In the linearised Cahn–Hilliard equation, a composition wave grows when the drive $-f''$, the negative curvature of the local free energy, exceeds the gradient cost $\kappa\lambda$. Here $\kappa$ is the gradient coefficient and $\lambda$ the eigenvalue of $-\nabla^2$. A periodic one-dimensional model with 12 grid points alters this balance twice: the grid lowers the cost, and the box admits only whole waves.

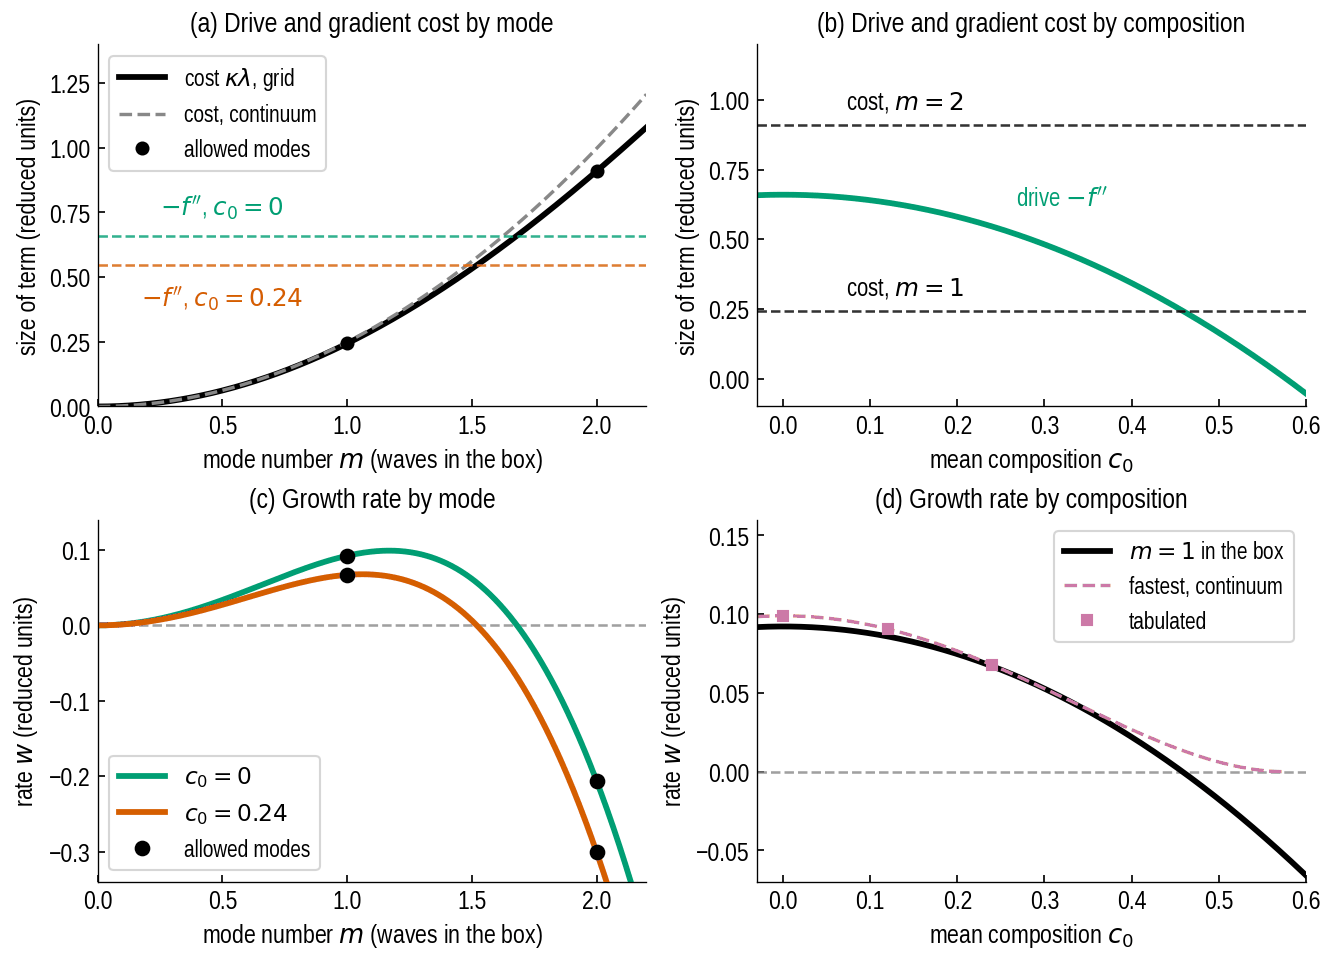

Take the grid first. At $m=1$ in panel (a), the solid and dashed curves differ by only about 0.006. The drive in (b) falls with a slope of about 1.8 where it meets the lower dashed line, so the grid shifts that crossing by only $0.006/1.8\approx0.003$ in mean composition $c_0$.

The box acts on another scale. An unbounded system remains unstable up to the spinodal, where the drive vanishes, at $c_0=1/\sqrt3\approx0.577$. In the box, growth already ends at the crossing. Read its position and subtract: the lost interval is some forty times the grid shift.

Yet this large effect is confined to the edge. In (d), the box rate stays within about 7% of the fastest continuum rate from $c_0=0$ to 0.35; beyond that, the curves part, and finally even the sign differs.

Cost: the run behind this took 0.61 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
